# The scalar Volkov solution and the dressed mass

A particle of spin 0, mass $m>0$ and charge $q$ in a four-potential $A^\mu$ obeys the Klein–Gordon equation

$$\left[(i\partial-qA)^2-m^2\right]\psi=0. \tag{1}$$

We take the particle to be pointlike and stable, and $A^\mu$ to be a prescribed classical field on which the particle does not act back. The metric has signature $(+,-,-,-)$, so that $a\cdot b=a^0b^0-\mathbf a\cdot\mathbf b$, and the square of a four-vector means its product with itself. The coordinates are $x^\mu=(t,x,y,z)$; inside a dot product, $x$ stands for the whole four-vector. In Problems 1 to 7 we set $\hbar=c=1$. At each stop marked **Predict**, write down your answer before reading on.

## Problem 1. Describe the wave

Let the potential be a real, continuously differentiable function of one phase:

$$A^\mu=A^\mu(\phi),\qquad \phi=k\cdot x,\qquad k^2=0,\qquad k\cdot A=0. \tag{2}$$

Choose axes such that $k^\mu=\omega(1,0,0,1)$ with $\omega>0$, so that $\phi=\omega(t-z)$. Find $A\cdot A$ and the electric and magnetic fields.

**Solution.** The condition $k\cdot A=\omega(A^0-A^3)=0$ makes the time component equal to the $z$ component. The potential therefore has the form

$$A^\mu=(0,A_x,A_y,0)+f(\phi)\,k^\mu .$$

> **Predict.** What is the sign of $A\cdot A$, and does $f$ contribute to it?

The vector $k$ is orthogonal to itself and to the transverse part, so $f$ drops out. With $\mathbf A=(A_x,A_y,0)$,

$$A\cdot A=-\mathbf A^2\le 0. \tag{3}$$

Moreover $fk^\mu=\partial^\mu\chi$ for a function $\chi(\phi)$ with $\chi'=f$, where a prime denotes $d/d\phi$. The gauge transformation $A\to A-\partial\chi$, $\psi\to e^{iq\chi}\psi$ preserves (1) and removes this term. We set $f=0$ from here on. The fields are then

$$\mathbf E=-\partial_t\mathbf A=-\omega\mathbf A',\qquad \mathbf B=\nabla\times\mathbf A=\hat{\mathbf z}\times\mathbf E. \tag{4}$$

Differentiating $k\cdot A=0$ gives $k\cdot A'=0$, which is the Lorenz condition $\partial\cdot A=0$.

## Problem 2. Solve the wave equation

Let $p$ be a constant four-vector with $p^2=m^2$ and $p^0>0$. Find the solution of (1) of the form $\psi=e^{-ip\cdot x}u(\phi)$ with $u(0)=1$.

**Solution.** On a function of $\phi$, the derivative $\partial_\mu$ acts as $k_\mu\,d/d\phi$. With the abbreviation $P=p-qA(\phi)$,

$$(i\partial_\mu-qA_\mu)\,e^{-ip\cdot x}u=e^{-ip\cdot x}\left(P_\mu+ik_\mu\frac{d}{d\phi}\right)u .$$

> **Predict.** Equation (1) is of second order. Of what order is the equation for $u$?

Apply the operator a second time and contract the indices. Equation (1) becomes

$$-k^2u''+2i(k\cdot P)\,u'+i(k\cdot P')\,u+(P^2-m^2)\,u=0 .$$

The second derivative disappears because $k^2=0$. The conditions on the potential give $k\cdot P=k\cdot p$ and $k\cdot P'=0$, and $p^2=m^2$ gives $P^2-m^2=-2q\,p\cdot A+q^2A\cdot A$. What remains is of first order:

$$2i(k\cdot p)\,u'=\left(2q\,p\cdot A-q^2A\cdot A\right)u .$$

We may divide by $k\cdot p=\omega(p^0-p_z)$, which is positive because $p^0=\sqrt{m^2+\mathbf p^2}>|p_z|$. Thus $u'=-igu$, with the real function

$$g(\phi)=\frac{q\,p\cdot A}{k\cdot p}-\frac{q^2A\cdot A}{2\,k\cdot p}. \tag{5}$$

> **Predict.** Can the wave change the modulus of $\psi$?

It cannot: since $g$ is real, $u$ is a pure phase factor. Integration gives the **scalar Volkov solution**

$$\boxed{\psi_p(x)=\exp\left\{-ip\cdot x-i\int_0^{k\cdot x}\left[\frac{q\,p\cdot A}{k\cdot p}-\frac{q^2A\cdot A}{2\,k\cdot p}\right]d\phi\right\}} \tag{6}$$

No expansion in $q$ was made, so (6) holds for any amplitude and any waveform that satisfies (2). A different lower limit of integration multiplies $\psi_p$ by a constant phase factor.

## Problem 3. Find the local momentum

Define the kinetic momentum $\Pi^\mu$ by $(i\partial^\mu-qA^\mu)\psi_p=\Pi^\mu\psi_p$. Find $\Pi$ and its square, and show that the curves $X^\mu(\tau)$ with $m\,dX/d\tau=\Pi$ obey the Lorentz force law.

**Solution.** Write $\psi_p=e^{-iS}$. Then $i\partial^\mu\psi_p=(\partial^\mu S)\psi_p$ with $\partial^\mu S=p^\mu+gk^\mu$, so

$$\Pi^\mu(\phi)=p^\mu-qA^\mu(\phi)+g(\phi)\,k^\mu . \tag{7}$$

Contraction with $k$ shows that $k\cdot\Pi=k\cdot p$ is constant.

> **Predict.** Is $\Pi^2$ larger than $m^2$, smaller, or equal to it?

Square (7) and insert (5):

$$\Pi^2=m^2-2q\,p\cdot A+q^2A\cdot A+2g\,k\cdot p=m^2 .$$

The kinetic momentum lies on the free mass shell at every phase, and $\tau$ is therefore proper time. Along the curves, $d\phi/d\tau=k\cdot p/m$, so that

$$\frac{dX^\mu}{d\phi}=\frac{\Pi^\mu}{k\cdot p}. \tag{8}$$

Differentiating (5) and using $k\cdot A'=0$ gives $g'=q\,\Pi\cdot A'/(k\cdot p)$. Hence

$$m\frac{d\Pi^\mu}{d\tau}=(k\cdot p)\left(g'k^\mu-qA'^\mu\right)=q\left[k^\mu(\Pi\cdot A')-A'^\mu(k\cdot\Pi)\right].$$

The field tensor is $F^{\mu\nu}=\partial^\mu A^\nu-\partial^\nu A^\mu=k^\mu A'^\nu-k^\nu A'^\mu$, so the right side equals $qF^{\mu\nu}\Pi_\nu$. This is the Lorentz force law. The Klein–Gordon current, $j^\mu=\mathrm{Re}[\psi_p^*(i\partial^\mu-qA^\mu)\psi_p]/m$, equals $\Pi^\mu/m$, so its flow lines are classical trajectories.

## Problem 4. Extract the quasimomentum and its mass

Now let $A$ have period $2\pi$ in $\phi$ and zero mean, $\langle A\rangle=0$. Angle brackets denote the average over one period of $\phi$. Split the phase of (6) into a part linear in $x$ and a periodic part, and find the square of the four-vector in the linear part.

**Solution.** The integral of a periodic function grows linearly at the rate given by its mean.

> **Predict.** Which of the two terms in (5) has a nonzero mean?

The first term is linear in $A$ and averages to zero. The second has a fixed sign by (3), and it leaves $\langle g\rangle=-q^2\langle A\cdot A\rangle/(2\,k\cdot p)$. Define

$$s(\phi)=\int_0^\phi\left[g(\phi_1)-\langle g\rangle\right]d\phi_1 ,$$

which is periodic because its integrand has zero mean. The integral in (6) equals $\langle g\rangle\,k\cdot x+s(\phi)$, and its first term combines with $p\cdot x$:

$$\psi_p=e^{-iQ\cdot x}\,e^{-is(\phi)},\qquad \boxed{Q^\mu=p^\mu-\frac{q^2\langle A\cdot A\rangle}{2\,k\cdot p}\,k^\mu} \tag{9}$$

The four-vector $Q$ is the **quasimomentum**. Averaging (7) shows that $Q=\langle\Pi\rangle$. Since $\phi$ grows uniformly with $\tau$, this is also the average over proper time along a trajectory.

> **Predict.** At every phase $\Pi^2=m^2$. Does it follow that $Q^2=m^2$?

It does not, because the square of a mean differs from the mean of the square. With $k^2=0$,

$$Q^2=m^2+2\langle g\rangle\,k\cdot p=m^2-q^2\langle A\cdot A\rangle .$$

Define the **dressed mass** by $m_*^2=Q^2$. Equation (3) then gives

$$m_*=m\sqrt{1+\eta},\qquad \eta=\frac{q^2\langle\mathbf A^2\rangle}{m^2}\ge0 . \tag{10}$$

The dressed mass is independent of $p$ and of the sign of $q$.

To see where the increase comes from, write $\Pi=Q+\delta\Pi$, with $\delta\Pi=-qA+(g-\langle g\rangle)k$. This oscillating part has zero mean and the square $\delta\Pi^2=-q^2\mathbf A^2$. Averaging $\Pi^2=m^2$ gives $m^2=Q^2-q^2\langle\mathbf A^2\rangle$, which is (10) again. In the frame where $\mathbf Q=0$ we have $m_*=\langle\Pi^0\rangle$: the dressed mass is the mean energy, oscillation included, in the frame in which the mean momentum vanishes.

## Problem 5. Compare two polarisations

Define the dimensionless amplitude $a_0=|q|A_0/m$. Find $m_*$, $Q$ and $s(\phi)$ for the linearly and circularly polarised waves

$$\mathbf A_{\rm lin}=A_0\,\hat{\mathbf x}\cos\phi,\qquad \mathbf A_{\rm circ}=A_0\left(\hat{\mathbf x}\cos\phi+\hat{\mathbf y}\sin\phi\right).$$

In both cases $A_0$ is the largest value of $|\mathbf A|$.

**Solution.** By (10), the mass is fixed by the mean of $\mathbf A^2$.

> **Predict.** At equal $a_0$, which wave gives the larger dressed mass?

The linear wave has $\mathbf A^2=A_0^2\cos^2\phi$, with mean $A_0^2/2$. The circular wave has $\mathbf A^2=A_0^2$ at every phase. Thus $\eta=a_0^2/2$ in the first case and $\eta=a_0^2$ in the second, and the circular wave gives the larger mass:

$$\boxed{m_*^{\rm lin}=m\sqrt{1+a_0^2/2},\qquad m_*^{\rm circ}=m\sqrt{1+a_0^2}} \tag{11}$$

In either case the quasimomentum is $Q=p+\eta m^2k/(2\,k\cdot p)$.

For the periodic phase, use $p\cdot A=-p_xA_x-p_yA_y$ and introduce

$$\alpha_x=\frac{qA_0p_x}{k\cdot p},\qquad \alpha_y=\frac{qA_0p_y}{k\cdot p},\qquad \beta=\frac{m^2a_0^2}{8\,k\cdot p}.$$

> **Predict.** For which polarisation does $s$ contain a second harmonic?

For the linear wave, $g=-\alpha_x\cos\phi+4\beta\cos^2\phi$, and $4\cos^2\phi=2+2\cos2\phi$ supplies a second harmonic. For the circular wave, $g=-\alpha_x\cos\phi-\alpha_y\sin\phi+4\beta$ has none. Subtract the means and integrate:

$$\begin{aligned}s_{\rm lin}&=-\alpha_x\sin\phi+\beta\sin2\phi,\\ s_{\rm circ}&=-\alpha_x\sin\phi-\alpha_y(1-\cos\phi).\end{aligned} \tag{12}$$

## Problem 6. Locate the quasimomentum in the spectrum

For any integer $n$, the function $\psi_p$ can also be written as $e^{-i(Q+nk)\cdot x}$ times a periodic function of $\phi$, and $(Q+nk)^2=m_*^2+2n\,k\cdot p$ depends on $n$. Expand $\psi_p$ in plane waves and find the property that singles out $Q$ among these four-vectors. Find the width of the spectrum as well.

**Solution.** Expand the periodic factor in (9) in a Fourier series, $e^{-is}=\sum_n c_ne^{-in\phi}$. Then

$$\psi_p=\sum_{n=-\infty}^{\infty}c_n\,e^{-i(Q+nk)\cdot x}.$$

The state is a ladder of plane waves spaced by $k$. Since $|e^{-is}|=1$, Parseval's theorem gives $\sum_n|c_n|^2=1$, and we use the $|c_n|^2$ as weights.

> **Predict.** What is the weighted mean of $n$?

Applying $i\,d/d\phi$ to the series gives $s'e^{-is}=\sum_n nc_ne^{-in\phi}$. Use Parseval's theorem for the product of this function with $e^{is}$, and then for its squared modulus:

$$\sum_n n|c_n|^2=\langle s'\rangle=0,\qquad \sum_n n^2|c_n|^2=\langle s'^2\rangle .$$

The first mean vanishes because $s$ is periodic. Hence $Q$ is the weighted centre of the ladder. The second sum is the variance $(\Delta n)^2$. Different harmonics are orthogonal, so (12) gives

$$(\Delta n)^2_{\rm lin}=\frac{\alpha_x^2}{2}+2\beta^2,\qquad (\Delta n)^2_{\rm circ}=\frac{\alpha_x^2+\alpha_y^2}{2}. \tag{13}$$

## Problem 7. Let the wave overtake a particle at rest

Suppose that $\mathbf A$ vanishes for $\phi<0$, rises smoothly, and beyond some phase coincides with one of the waves of Problem 5. The particle is at rest before the wave arrives. Find its energy, drift velocity and transverse excursion in the periodic part of the wave.

**Solution.** For $\phi<0$, equation (6) reduces to $e^{-ip\cdot x}$, so $p$ is the momentum before the wave arrives: $p=(m,0,0,0)$. In the periodic part, the rise contributes a constant to the phase integral, and Problems 4 to 6 apply up to a constant phase factor.

Here $k\cdot p=m\omega$ and $p\cdot A=0$. With $\mathbf a=q\mathbf A/m$, equation (5) gives $g=m\mathbf a^2/(2\omega)$, and (7) becomes

$$\Pi=m\left(1+\tfrac12\mathbf a^2,\;-a_x,\;-a_y,\;\tfrac12\mathbf a^2\right). \tag{14}$$

> **Predict.** The electric field is transverse. Does the particle stay at rest on average?

It does not, because $\Pi_z$ is non-negative and has a positive mean. By (4) the electric field has no $z$ component, so this momentum comes from the magnetic force. Averaging (14) gives

$$Q=m\left(1+\tfrac12\eta,\;0,\;0,\;\tfrac12\eta\right).$$

Its square is $m^2(1+\eta)$, in agreement with (10). By (8), one period of $\phi$ displaces the particle in spacetime by $2\pi Q/(m\omega)$. With the wavelength $\lambda=2\pi/\omega$, the drift velocity and the advance per period are

$$v_d=\frac{Q_z}{Q^0}=\frac{\eta}{2+\eta},\qquad \Delta z=\frac{\eta\lambda}{2}. \tag{15}$$

The transverse part of (8) reads $d\mathbf X_\perp/d\phi=-\mathbf a/\omega$. It describes an oscillation along $x$ for the linear wave and a circle for the circular wave. The amplitude of the first and the radius of the second are both

$$r_\perp=\frac{a_0}{\omega}=\frac{a_0\lambda}{2\pi}. \tag{16}$$

The kinetic energy $\Pi^0-m=m\mathbf a^2/2$ has the mean $m\eta/2$. It swings between $0$ and $m\eta$ in the linear wave and is constant in the circular wave.

Finally, $\alpha_x=\alpha_y=0$. By (12), the state in the circular wave is a single plane wave of momentum $Q$. By (13), the state in the linear wave has the width

$$\Delta n=\sqrt2\,\beta=\frac{\sqrt2\,ma_0^2}{8\omega}. \tag{17}$$

## Problem 8. Express the dressed mass through the intensity

Restore SI units, and write $m_*$ in terms of the wavelength $\lambda=2\pi c/\omega$ and the mean intensity $I$.

**Solution.** In SI units $q\mathbf A$ is a momentum and is measured against $mc$. The electric amplitude is $E_0=\omega A_0$, so

$$a_0=\frac{|q|E_0}{mc\,\omega},\qquad \eta=\frac{q^2\langle\mathbf A^2\rangle}{m^2c^2}. \tag{18}$$

With $\mathbf B=\hat{\mathbf z}\times\mathbf E/c$, the Poynting vector has the magnitude $\varepsilon_0c\,\mathbf E^2$. At a fixed point, the time average equals the average over $\phi$. Both waves of Problem 5 have $\langle\mathbf A'^2\rangle=\langle\mathbf A^2\rangle$, so

$$I=\varepsilon_0c\,\langle\mathbf E^2\rangle=\varepsilon_0c\,\omega^2\langle\mathbf A^2\rangle .$$

The amplitudes at a given intensity are therefore

$$E_0^{\rm lin}=\sqrt{\frac{2I}{\varepsilon_0c}},\qquad E_0^{\rm circ}=\sqrt{\frac{I}{\varepsilon_0c}}. \tag{19}$$

> **Predict.** At equal intensity and wavelength, which polarisation gives the larger dressed mass?

Neither does. The intensity and the dressed mass are fixed by the same average $\langle\mathbf A^2\rangle$. At equal intensity the linear wave has twice the $a_0^2$ of the circular wave, which cancels the factor $1/2$ in (11). Eliminating $\langle\mathbf A^2\rangle$ gives, for both,

$$m_*c^2=\sqrt{(mc^2)^2+W^2},\qquad W=\frac{|q|\lambda}{2\pi}\sqrt{\frac{I}{\varepsilon_0c}}, \tag{20}$$

and $\eta=(W/mc^2)^2$. The energy $W$ is the charge times the root-mean-square field times the length $\lambda/2\pi$. It contains neither the mass nor $\hbar$. The wave enters $m_*$ through the product $I\lambda^2$, and $\eta$ reaches 1 at the intensity

$$I_1=\frac{4\pi^2\varepsilon_0m^2c^5}{q^2\lambda^2}. \tag{21}$$

## Problem 9. Apply the result to a pion in a laser wave

Model a positive pion as a stable point particle of spin 0 and charge $e$, with an assumed rest energy $mc^2$ of 140 MeV. All numbers below belong to this model. The particle is initially at rest and is overtaken, as in Problem 7, by a plane wave of wavelength 1000 nm and intensity 10²³ W/cm². For both polarisations, find the amplitude $a_0$, the motion, the width of the spectrum and the dressed mass.

**Solution.** The wave has the photon energy $\hbar\omega$ = 1.24 eV. Equation (20) gives $W$ = 97.7 MeV, so that $\eta$ = 0.487 for either polarisation. The intensity lies below the value $I_1$ = 2.05 × 10²³ W/cm² of (21).

> **Predict.** Which of these quantities depend on the polarisation: the field amplitude, the transverse excursion, the peak kinetic energy, the mean kinetic energy, the drift velocity?

The first three do. The last two are the same functions of $\eta$ for both waves. Equations (14), (15), (16), (18) and (19) give:

| Quantity | Linear | Circular |
|---|---|---|
| Field amplitude $E_0$ in V/m | 8.68 × 10¹⁴ | 6.14 × 10¹⁴ |
| Amplitude $a_0$ | 0.987 | 0.698 |
| Excursion $r_\perp$ in nm | 157 | 111 |
| Peak kinetic energy in MeV | 68.2 | 34.1 |
| Mean kinetic energy in MeV | 34.1 | 34.1 |
| Drift velocity $v_d/c$ | 0.196 | 0.196 |
| Advance $\Delta z$ per period in nm | 243 | 243 |

In the circular wave the state is a single plane wave. In the linear wave, (17) with $m/\omega$ replaced by $mc^2/\hbar\omega$ gives $\Delta n$ = 1.94 × 10⁷. The root-mean-square width of the ladder in energy is then $\hbar\omega\,\Delta n$ = 24.1 MeV.

The centre of the ladder lies at the mean energy $cQ^0=mc^2(1+\eta/2)$ = 174.1 MeV, and its momentum along the wave is given by $cQ_z=mc^2\eta/2$ = 34.1 MeV.

> **Predict.** Is the dressed rest energy $m_*c^2$ equal to this mean energy?

It is smaller, because the mean energy includes the drift: $Q^2=m_*^2c^2$ and (15) give $cQ^0=m_*c^2/\sqrt{1-v_d^2/c^2}$. Inserting the two values of $a_0$ from the table into (11), or $W$ into (20), gives the same result for both polarisations:

$m_*/m=\sqrt{1+\eta}$ = 1.219, and $m_*c^2$ = 170.7 MeV.

At this wavelength and intensity, the dressed rest energy of the model pion exceeds its free rest energy by 30.7 MeV, or 21.9 percent.

The dressed rest energy $m_*c^2$ is compared with the mean energy $cQ^0$ in the figure, which varies the intensity at fixed $\lambda$ = 1000 nm and $mc^2$ = 140 MeV and holds for either polarisation. Well below $I_1$ = 2.05 × 10²³ W/cm² the drift is slow, and the two energies nearly coincide, just above $mc^2$. Well above $I_1$ they separate: $m_*c^2$ approaches $W$ and grows as $\sqrt I$, while $cQ^0$, which includes the drift, grows linearly with $I$.

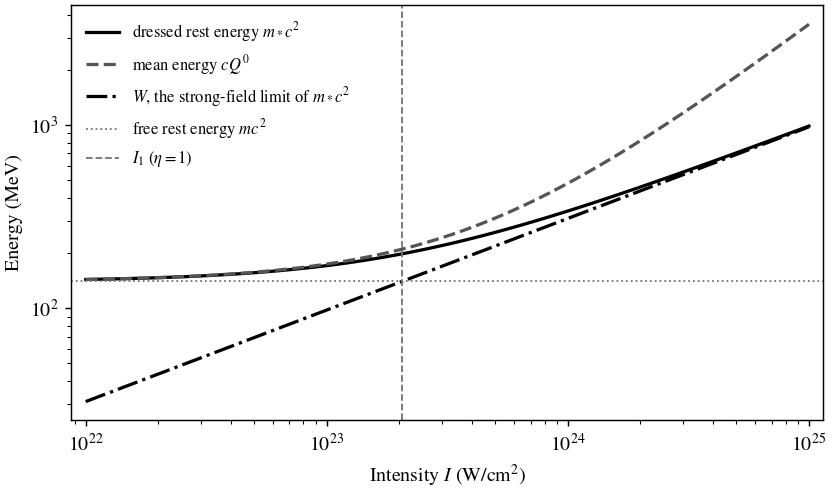

